Appendix. Symmetry preservation under Löwdin orthogonalisation

A.1 Premises and statement

Let χ = (χ₁, …, χ_N) be a row of square-integrable basis functions. For two such rows η and ξ, ⟨η|ξ⟩ is the N × N matrix of inner products ⟨η_μ|ξ_ν⟩, antilinear in the first argument, so that ⟨ηX|ξY⟩ = X†⟨η|ξ⟩Y for constant matrices X and Y. The overlap matrix is S = ⟨χ|χ⟩, and 1 denotes the unit matrix. A symmetry operation R acts on each function of a row through a linear operator Û. There are four premises.

(P1) The χ_μ are linearly independent. Then S is Hermitian and positive definite, and it has a unique positive definite square root S^(1/2), with inverse S^(−1/2).

(P2) Û preserves inner products. For a rotation or reflection, (Ûf)(r) = f(R⁻¹r) does so because the Jacobian has modulus one.

(P3) Û maps the basis into its own span, with a matrix D = D(R):

Ûχ = χD.  (1)

(P4) D is unitary: D†D = DD† = 1.

The Löwdin functions are

φ = χS^(−1/2),  (2)

and they are orthonormal, since ⟨φ|φ⟩ = S^(−1/2) S S^(−1/2) = 1. The Slater–Koster theorem states that they transform with the same matrix as the original functions:

Ûφ = φD.  (3)

A.2 First derivation: commutation and spectral projectors

By (P2) and (P3),

S = ⟨Ûχ|Ûχ⟩ = ⟨χD|χD⟩ = D†SD.  (4)

Multiplying from the left by D and using (P4) gives

DS = SD.  (5)

Hence D commutes with every power of S and with every polynomial in S.

Let s₁, …, s_m be the distinct eigenvalues of S. By the spectral theorem a function f defined on these values gives the matrix

f(S) = Σ_k f(s_k) Q_k,  Q_k = ∏(l ≠ k) (S − s_l 1)/(s_k − s_l).  (6)

The product Q_k is the projector on the eigenspace of s_k. On an eigenvector with eigenvalue s_k each factor acts as unity, and on an eigenvector with another eigenvalue one factor vanishes. Thus f(S) is a polynomial in S of degree at most m − 1, whatever the degeneracies, and

D f(S) = f(S) D.  (7)

The operator Û acts on functions and leaves constant coefficients unchanged. Therefore

Û[χ f(S)] = χD f(S) = [χ f(S)] D.  (8)

By (P1) all s_k are positive, so f(s) = s^(−1/2) is admissible. This choice turns (8) into (3).

Suppose further that the closed-shell Fock operator F̂ commutes with Û. The steps of (4) and (5) then give DF = FD for F = ⟨χ|F̂χ⟩. In the Löwdin basis the Roothaan equations FC = SCε read F′C′ = C′ε, with F′ = S^(−1/2) F S^(−1/2) and C′ = S^(1/2)C. By (7), F′ commutes with D, so the eigenspaces of D that block-diagonalise F and S also block-diagonalise F′.

A.3 Second derivation: uniqueness of the nearest orthonormal set

Define the norm of a row by

‖η‖² = Σ_μ ⟨η_μ|η_μ⟩ = tr⟨η|η⟩.

It is unchanged by Û, because of (P2). It is also unchanged when the row is multiplied by a unitary matrix V, because tr(V†⟨η|η⟩V) = tr⟨η|η⟩.

Let ψ be any orthonormal row of N functions, inside or outside the span of χ. Its squared distance from the basis is

J(ψ) = ‖ψ − χ‖² = N + tr S − 2 Re tr⟨χ|ψ⟩.

Write T = S^(1/2) and M = ⟨φ|ψ⟩. Since χ = φT, we have ⟨χ|ψ⟩ = TM. For ψ = φ the matrix M is 1, and

J(φ) = N + tr S − 2 tr T = tr[(T − 1)²].  (9)

The overlap matrix of the difference ψ − φ is

G = ⟨ψ − φ|ψ − φ⟩ = (1 − M) + (1 − M†).

As T is Hermitian, tr(TM†) is the complex conjugate of tr(TM), and so

J(ψ) − J(φ) = 2 tr T − 2 Re tr(TM) = tr(TG).

Evaluate this trace in an orthonormal eigenbasis of T. The diagonal elements of G are non-negative there, because G is an overlap matrix. Each is multiplied by an eigenvalue of T, which is at least √s_min, where s_min is the smallest eigenvalue of S. With tr G = ‖ψ − φ‖² this gives

J(ψ) − J(φ) ≥ √s_min ‖ψ − φ‖².  (10)

By (P1), s_min > 0. The Löwdin row is therefore the unique orthonormal row at the least distance from χ.

Now apply the symmetry operation to φ and undo the mixing with D†:

ψ = (Ûφ)D†.

This row is orthonormal, since ⟨ψ|ψ⟩ = D⟨φ|φ⟩D† = 1 by (P2) and (P4). The same two steps leave the original basis fixed, since (Ûχ)D† = χDD† = χ. Consequently

ψ − χ = [Û(φ − χ)]D†,

and the two invariances of the norm give J(ψ) = J(φ). Inequality (10) then forces ψ = φ. Multiplying (Ûφ)D† = φ from the right by D yields (3).

A.4 Ti 3d and O 2p functions in a TiO₆ octahedron

Place Ti at the origin and six O atoms at equal distances along the unit vectors n = ±x, ±y, ±z. The five orthonormal 3d functions are d_a = q_a ρ, with a common real radial factor ρ and

q_u = z² − (x² + y²)/2,  q_v = (√3/2)(x² − y²)  (e_g),
q_xy = √3 xy,  q_yz = √3 yz,  q_zx = √3 zx  (t_2g).

Each oxygen carries three real orthonormal 2p functions p_x(n), p_y(n), p_z(n), with one radial factor for all sites, so N = 23. An operation of the octahedral group O_h maps the orthonormal d functions among themselves, hence by an orthogonal matrix. On the oxygen functions it acts as

Ûp_j(n) = Σ_i p_i(Rn) R_ij,

which is the direct product of a site permutation and the orthogonal matrix R. Thus (P3) and (P4) hold, and (3) follows for any radial factors that satisfy (P1).

For explicit functions, take a model in which overlaps between different oxygen atoms are zero. Let σ(n) be the p function at site n whose positive lobe points at Ti, and define S_σ = ⟨d_u|σ(+z)⟩ and S_π = ⟨d_xy|p_y(+x)⟩.

The part of d_a that is axially symmetric about n is q_a(n)d_n, where d_n = [3(n·r)² − r²]ρ/2, because the other parts vanish on that axis. Hence ⟨d_a|σ(n)⟩ = q_a(n)S_σ. The mirror planes of the octahedron exclude overlap of d_u and d_v with transverse p functions, and they leave each t_2g function with four overlaps ±S_π. Each d_a therefore overlaps one member of the orthonormal set

L_a = (1/√3) Σ_n q_a(n)σ(n),  a = u, v,
L_xy = [p_y(+x) − p_y(−x) + p_x(+y) − p_x(−y)]/2,

with L_yz and L_zx obtained by cyclic permutation. The overlap g = ⟨d_a|L_a⟩ is g_e = √3 S_σ for e_g and g_t = 2S_π for t_2g.

In these combinations S consists of five 2 × 2 blocks with eigenvalues 1 ± g, and a unit block for the remaining 13 oxygen combinations. Premise (P1) requires |g_e| < 1 and |g_t| < 1. With primes marking Löwdin functions, (6) gives

d′_a = αd_a + βL_a,  L′_a = αL_a + βd_a,
α = [(1 + g)^(−1/2) + (1 − g)^(−1/2)]/2,
β = [(1 + g)^(−1/2) − (1 − g)^(−1/2)]/2,  (11)

and the other 13 combinations are unchanged. The component of σ(n) along L_u or L_v is q_a(n)/√3. The sum of q_a(n)q_a(n″) over a = u, v is 1 for sites n″ = ±n and −1/2 for n″ ⊥ n. Transforming back to the sites gives

σ′(n) = σ(n) + (β_e/√3)d_n + [(α_e − 1)/3][σ(n) + σ(−n) − ½ Σ(n″ ⊥ n) σ(n″)].  (12)

Since Û sends d_n to d_Rn and σ(n) to σ(Rn), equation (12) shows directly that Ûσ′(n) = σ′(Rn). The six functions are permuted just as they were before orthogonalisation.

With the assumed model overlaps S_σ = 0.15 and S_π = 0.08, the coefficients are

e_g:  g = 0.260,  α = 1.0266,  β = −0.136;
t_2g:  g = 0.160,  α = 1.0098,  β = −0.0813.

At each of the six sites of the model, σ′(n) contains d_n with coefficient −0.0783 and the opposite function σ(−n) with coefficient 0.00888. Each 2 × 2 block contributes 4 − 2√(1 + g) − 2√(1 − g) to (9), and the five blocks give the least squared distance J(φ) = 0.108.

The exact coefficients of d_n and σ(−n) in (12) are compared in the figure with their leading terms for small overlap, −S_σ/2 and 3S_σ²/8; neither coefficient depends on S_π. The leading terms are close at the model value S_σ = 0.15, but the exact coefficients grow without bound in magnitude as S_σ approaches 1/√3, where g_e = 1 and (P1) fails. The same curves hold at all six sites, so the functions σ′(n) are permuted like the σ(n) however strong the mixing.

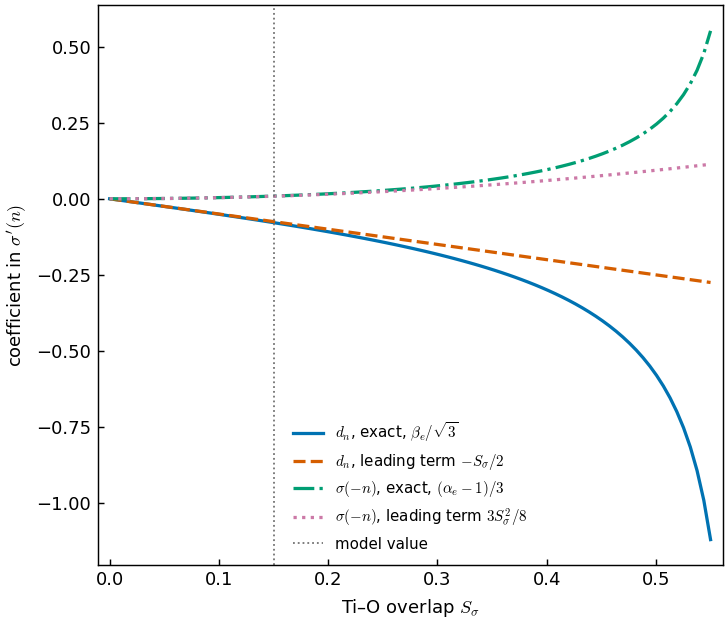

A.5 What each route assumes

Both routes use (P1)–(P4) for a single operation R. Neither proof of (3) uses a group multiplication law, irreducibility of D or a Hamiltonian.

The first route is algebraic. It uses (P2) and (P3) to obtain (4), (P4) to turn (4) into a commutation relation, and the finite spectrum to write f(S) as a polynomial. Premise (P1) makes s^(−1/2) defined on that spectrum. The sign of the root plays no part: each choice f(s_k) = ±s_k^(−1/2) gives an orthonormal row that transforms with D. Orthonormality and the transformation law together therefore do not single out φ.

The second route is variational. It needs the positive root, because (10) rests on the positive eigenvalues of T. It uses (P2) and (P4) twice, once to keep the transformed row orthonormal and once to keep its distance from χ. It does not use (5), but recovers it: (3) reads χDS^(−1/2) = χS^(−1/2)D, so by linear independence D commutes with S^(−1/2), and hence with its inverse square S.

Premise (P4) is necessary as well as sufficient. From (P1)–(P3) alone,

Ûφ = φD′,  D′ = S^(1/2) D S^(−1/2),  (13)

and (4) gives D′†D′ = S^(−1/2) D†SD S^(−1/2) = 1. Thus D′ = D requires D to be unitary.

For example, let R be the threefold rotation that sends the functions x, y, z to y, z, x, and take the two-function e_g basis (d_v, Ûd_v). Its members are proportional to x² − y² and y² − z²; they are normalised and have overlap −1/2. The rotation sends the first to the second, and the second to minus their sum. Listing matrices by rows, (13) gives

D = [[0, −1], [1, −1]],  D′ = [[−1/2, −√3/2], [√3/2, −1/2]].

Here (P1)–(P3) hold and (P4) fails. The Löwdin pair spans the same e_g space, but it transforms with the orthogonal matrix D′, which is similar to D and different from it.